**Conventions and premises.** Atomic units are used ($\hbar=m_e=e=4\pi\varepsilon_0=1$), with spins in units of $\hbar$ and $g=2$. The nucleus is a fixed point charge $Z$ with $Z\alpha\ll1$, and the contact terms are taken to first order.

### (a) Operators and spin

For electron $i$ with potential energy $V$, the Darwin term is $\frac{\alpha^2}{8}\nabla_i^2V$. With $V=1/r_{12}$ and $\nabla_i^2(1/r_{12})=-4\pi\delta(\mathbf r_{12})$, the two electrons together give $-\pi\alpha^2\delta(\mathbf r_{12})$.

The contact energy of two magnetic moments is $-\frac{2\mu_0}{3}\boldsymbol\mu_1\cdot\boldsymbol\mu_2\,\delta(\mathbf r_{12})$. Inserting $\boldsymbol\mu_i=-\mathbf s_i$ and $\mu_0=4\pi\alpha^2$ gives

$$H_c=-\pi\alpha^2\left(1+\tfrac83\,\mathbf s_1\cdot\mathbf s_2\right)\delta(\mathbf r_{12}).$$

- Singlet, $\mathbf s_1\cdot\mathbf s_2=-\frac34$: $H_c=+\pi\alpha^2\delta(\mathbf r_{12})$.
- Triplet, $\mathbf s_1\cdot\mathbf s_2=\frac14$: $H_c=-\frac{5\pi}{3}\alpha^2\delta(\mathbf r_{12})$. Its expectation value is zero, because a continuous antisymmetric spatial function vanishes at $\mathbf r_1=\mathbf r_2$.

### (b) Dimensional analysis

Set $\mathbf r=\boldsymbol\rho/Z$. The nonrelativistic Hamiltonian becomes $Z^2$ times an operator whose sole parameter is the repulsion strength $1/Z$. Since $\delta(\mathbf r_{12})=Z^3\delta(\boldsymbol\rho_{12})$, the singlet ground state has

$$E_c=\pi\alpha^2Z^3f(1/Z).$$

### (c) Model for $f$

Take $\Psi\propto e^{-Z(r_1+r_2)}(1+c\,r_{12})$. Cancelling the $1/r_{12}$ singularity requires $-2c+1=0$, so $c=\frac12$.

For $c=0$, each scaled density $e^{-2\rho}/\pi$ has Fourier transform $(1+k^2/4)^{-2}$. Squaring and inverting gives the density of the separation $u=\rho_{12}$:

$$g(u)=\frac{e^{-2u}}{8\pi}\left(1+2u+\tfrac43u^2\right).$$

Hence $f=g(0)=1/(8\pi)$ for $c=0$, with $\langle u\rangle=\frac{35}{16}$ and $\langle u^2\rangle=6$. The factor $1+u/(2Z)$ equals 1 at contact, so it enters through the norm $D$:

$$E_c=\frac{\alpha^2Z^3}{8D},\qquad D=1+\frac{35}{16Z}+\frac{3}{2Z^2}.$$

### (d) Regimes and crossovers

**Large $Z$** (with $Z\alpha\ll1$): $E_c=\frac{\alpha^2Z^3}{8}\left(1-\frac{35}{16Z}+\dots\right)$.

**Small $Z$** (a limit of the trial function, with no claim of a bound ion): $E_c=\frac{\alpha^2Z^5}{12}\left(1-\frac{35Z}{24}+\dots\right)$.

Comparing the terms of $D$ places the crossovers:

| Range | Largest term of $D$ | $E_c$ from that term |
|---|---|---|
| $Z>\frac{35}{16}$ | $1$ | $\alpha^2Z^3/8$ |
| $\frac{24}{35}<Z<\frac{35}{16}$ | $35/(16Z)$ | $2\alpha^2Z^4/35$ |
| $Z<\frac{24}{35}$ | $3/(2Z^2)$ | $\alpha^2Z^5/12$ |

**Parameter $\alpha$:** $E_c\propto\alpha^2$ vanishes as $\alpha\to0$. For $c=0$ the Coulomb repulsion is $Z\langle1/u\rangle=5Z/8$, so its ratio to $E_c$ is $5/(Z\alpha)^2$. Equality would need $Z\alpha=\sqrt5$, which violates the premise $Z\alpha\ll1$. The large-$\alpha$ regime therefore lies outside this treatment.

Comparing the terms of $D$ gave the crossovers in $Z$, and the figure shows this step for $c=\frac12$, with $E_c$ divided by its $c=0$ value $\alpha^2Z^3/8$. The full result bends smoothly through the three ranges and lies below the estimate from the largest term alone. The gap is widest at the two crossovers, where the estimate is too large by a factor of 2.31.

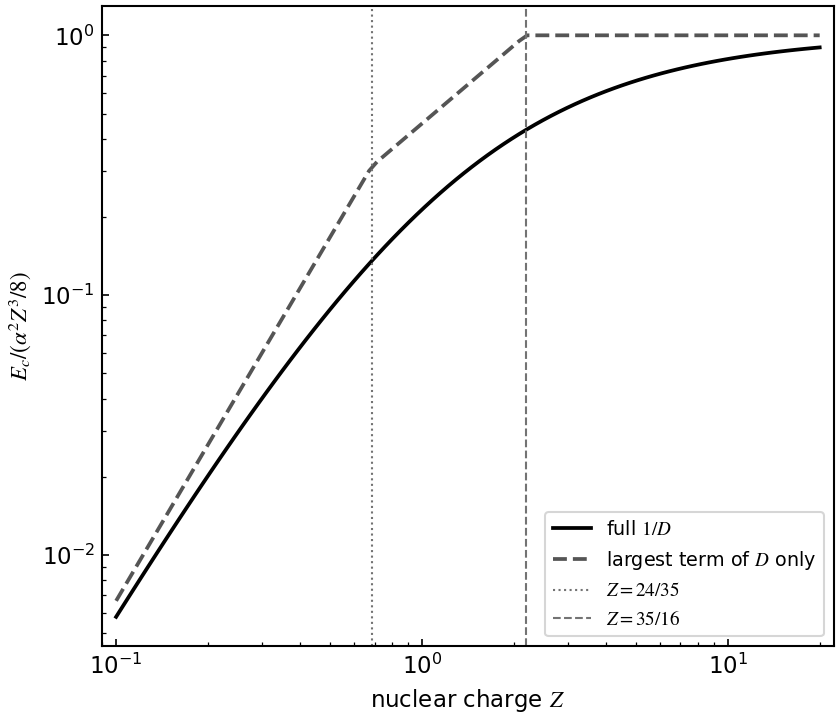

### (e) Li⁺ ground state

Here $Z=3$ and $Z\alpha=0.0219$. The ion lies in the first range of the table.

| Model value | $c=0$ | $c=\frac12$ |
|---|---|---|
| $\langle\delta(\mathbf r_{12})\rangle$ / $a_0^{-3}$ | 1.07 | 0.567 |
| Darwin / meV | −4.89 | −2.58 |
| Spin-spin / meV | 9.78 | 5.16 |
| Sum $E_c$ / meV | 4.89 | 2.58 |

The correlation factor multiplies $E_c$ by $1/D=0.527$. The two-term large-$Z$ series gives the smaller factor 0.271, so the remaining terms of $1/D$ together raise the result.